Suppose you want rubidium-87 atoms to scatter light without dropping out of their ground level $F=2$. Excite them to $F'=3$ and they can only come back to $F=2$. From $F'=2$ or $F'=1$ they may end in $F=1$, which counts as loss. So you tune to the line $2\to3$, at zero on this axis. Is that the best choice in a warm vapour?

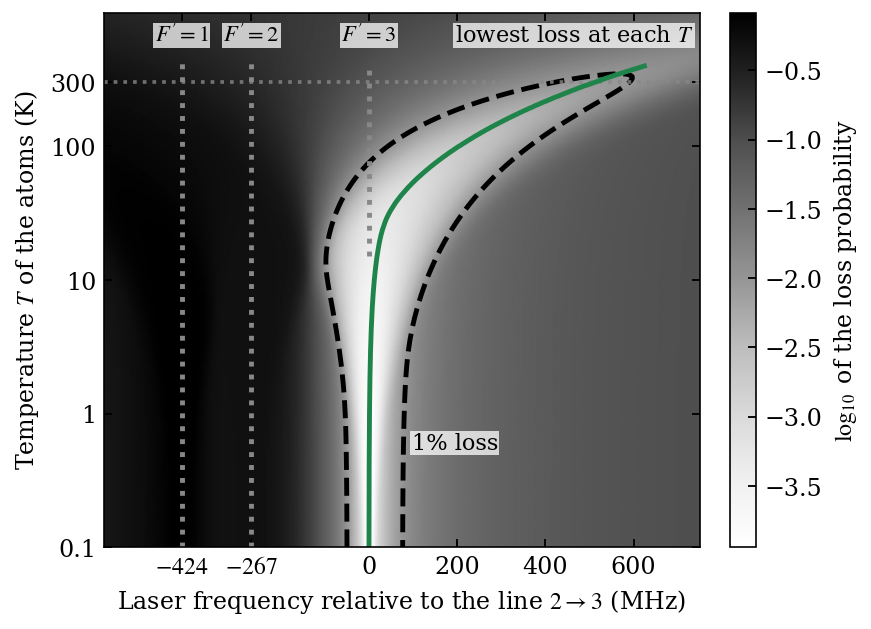

Start at the bottom, with cold atoms. The green curve, the lowest loss at each temperature, stands on zero, as you expected. Now follow it upwards. It bends to the right, and at the dotted 300 K line it is near +500 MHz, far from the line you wanted to drive.

The reason is which atoms answer. At +500 MHz, an atom must recede fast enough to see the light shifted down by 500 MHz to reach $F'=3$. To reach $F'=2$ it needs 267 MHz more, so 767. At 300 K the Doppler shifts have a Gaussian spread of $\sigma=217$ MHz. Compare the numbers of atoms resonant with $F'=2$ and with $F'=3$:

- laser at zero: $e^{-267^2/2\sigma^2}\approx0.47$
- laser at +500: $e^{-(767^2-500^2)/2\sigma^2}\approx0.03$

Far out on a Gaussian, the same 267 MHz costs much more. The calculated loss per scattered photon, for weak light and evenly populated sublevels, falls from about 8% to just inside the dashed 1% contour.

Then why not go further still? Keep moving right along the dotted line: you leave the contour again. Each line also has natural Lorentzian wings, which fall far more slowly than a Gaussian. Out there, slow atoms excited off resonance take over, and they don't discriminate so sharply between the levels.

And there is a price. At +500 MHz only about 7% as many atoms are resonant with $2\to3$ as at zero. The green curve makes each photon safer; it doesn't give you more of them.